# Residue background in the enrichment gain of vapour-phase decomposition

## Statement

Contamination on an area $A_w$ is collected in a droplet, and a fraction $\eta$ of it is dried wholly inside the detector view $A_d$. Let $L$ be the areal detection limit of the direct measurement, defined for a view filled uniformly with the contaminant. With unchanged sensitivity and background, the limit for the mean areal density on $A_w$ is

$$L_0=\frac{A_d}{\eta A_w}\,L .$$

This is an improvement when $\eta A_w>A_d$.

The assumption examined here is the unchanged background. If the dried residue raises the background count rate under the analyte peak from $b_0$ to $b_0(1+\beta)$, with $\beta\ge 0$, the limit becomes

$$L_V=L_0\sqrt{1+\beta}=L_0\left(1+\frac{\beta}{2}+O(\beta^2)\right).$$

The first correction is therefore a relative increase of $\beta/2$. For Zn collected from a 3 mm wide edge ring of a 300 mm wafer, the model below gives a first correction of 10.6 %.

## Premises and conventions

- The detection limit is the areal density whose expected net count equals $k=3$ standard deviations of the background count.
- Counts follow Poisson statistics, dead time is neglected, and the expected background is known. A background rate $b$ counted for a time $t$ then has the standard deviation $\sqrt{bt}$.
- Each analyte atom inside the view contributes the net count rate $q$, wherever it lies in the view and whether it sits on the wafer or in the residue. Atoms outside the view contribute nothing.
- The reagents add no analyte.
- The residue adds a rate $b_r$ to the wafer's own background $b_0$, so that $\beta=b_r/b_0$.

## Proof, and where the assumption enters

**Direct measurement.** A uniform areal density $\sigma$ places $\sigma A_d$ atoms in the view. Setting the net count equal to the detection threshold, $q\sigma A_d t=k\sqrt{b_0t}$, gives

$$L=\frac{k}{qA_d}\sqrt{\frac{b_0}{t}} .$$

**Measurement after collection.** A mean density $\sigma$ on $A_w$ places $\eta\sigma A_w$ atoms in the view. The background rate is now $b_0+b_r$, so

$$L_V=\frac{k}{q\eta A_w}\sqrt{\frac{b_0+b_r}{t}} .$$

**Ratio.** For equal $k$, $q$ and $t$,

$$\frac{L_V}{L}=\frac{A_d}{\eta A_w}\sqrt{\frac{b_0+b_r}{b_0}} .$$

The assumption enters at the square root. Setting $b_r=0$ makes that factor equal to 1 and leaves the ratio of areas. The atom balance, which supplies $A_d/(\eta A_w)$, does not involve the background.

**First correction.** The derivative of $\sqrt{1+\beta}$ at $\beta=0$ is $1/2$, which gives the term $\beta/2$. The remainder follows from multiplying by the conjugate sum:

$$1+\frac{\beta}{2}-\sqrt{1+\beta}=\frac{\beta^2/4}{1+\beta/2+\sqrt{1+\beta}} .$$

For $\beta\ge0$ the denominator is at least 2. The first-order expression thus overestimates $L_V/L_0$ by at most $\beta^2/8$.

## Dependence on the collected area

Let the residue background consist of a fixed part $b_f$ from the droplet and a part proportional to the collected area:

$$b_r=b_f+sA_w .$$

Here $s$ is the added background rate per unit of collected area. The first correction is then

$$\frac{\beta}{2}=\frac{b_f+sA_w}{2b_0}.$$

At fixed $\eta$, $q$ and $t$, logarithmic differentiation of $L_V$ gives

$$\frac{d\ln L_V}{d\ln A_w}=-1+\frac{sA_w}{2(b_0+b_f+sA_w)} .$$

For $s>0$ this slope lies between $-1$ and $-1/2$. A larger collected area still lowers the limit, but less than in inverse proportion to the area. As $sA_w$ grows far beyond $b_0+b_f$, the slope approaches $-1/2$.

## Size of the correction for the edge ring

The ring is treated as a flat annulus of width $w$ at the rim of a wafer of radius $R_w$. Its area is

$$A_w=\int_{R_w-w}^{R_w}2\pi r\,dr=\pi w(2R_w-w),$$

which is 28.0 cm². This area, and not that of the whole wafer, enters the gain.

The detector view is a circle with an assumed diameter of 10 mm, so $A_d$ is 0.785 cm². The ring is narrower than this diameter and cannot fill the view. The reference limit $L$ therefore belongs to a uniformly covered surface, as defined above, and not to a direct measurement at the ring.

The remaining parameters of the model are assumed:

| Assumed quantity | Value |
|---|---:|
| Collected and dried fraction $\eta$ of the Zn | 0.9 |
| Net rate per Zn atom $q$ | 3 × 10⁻¹¹ s⁻¹ |
| Wafer background $b_0$ | 5 s⁻¹ |
| Fixed residue background $b_f$ | 0.5 s⁻¹ |
| Residue background per collected area $s$ | 0.02 s⁻¹ cm⁻² |
| Counting time $t$ | 1000 s |

The residue adds $b_r$ = 1.06 s⁻¹, hence $\beta$ = 0.212. The limits follow from the formulas above:

| Zn detection limit | Value in atoms/cm² |
|---|---:|
| Direct reference, $L$ | 9.00 × 10⁹ |
| After collection, unchanged background, $L_0$ | 2.81 × 10⁸ |
| After collection, first correction, $L_0(1+\beta/2)$ | 3.10 × 10⁸ |
| After collection, full square root, $L_V$ | 3.09 × 10⁸ |

The first correction raises the limit by 10.6 %, and the full square root raises it by 10.1 %. The enrichment gain $L/L_V$ is 29.1, compared with 32.1 for an unchanged background. The logarithmic slope at the ring's area is −0.954.

The limit $L_V$ keeps falling as the collected area grows, but it departs more and more from the unchanged-background line $L_0$, and the first correction increasingly overestimates it. The three Zn limits are plotted against $A_w$ for $\eta$ = 0.9, $q$ = 3 × 10⁻¹¹ s⁻¹, $b_0$ = 5 s⁻¹, $b_f$ = 0.5 s⁻¹, $s$ = 0.02 s⁻¹ cm⁻² and $t$ = 1000 s. At the edge ring, marked by the vertical line, the first correction and the full square root still nearly coincide.

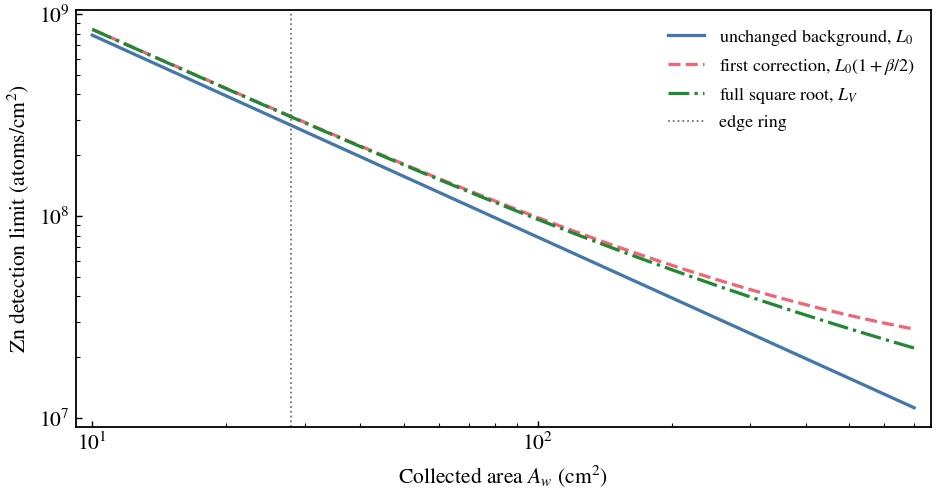

Longer counting can offset the residue background. Since $L_V$ varies as $\sqrt{(b_0+b_r)/t}$, restoring $L_0$ requires the counting time $(1+\beta)t$, which is 1212 s here. The relative increase in time is $\beta$, about twice the relative increase in the limit when $\beta$ is small.

These values are results of the model with its assumed count rates. For another residue, the measured ratio $b_r/b_0$ replaces $\beta$ under the same premises.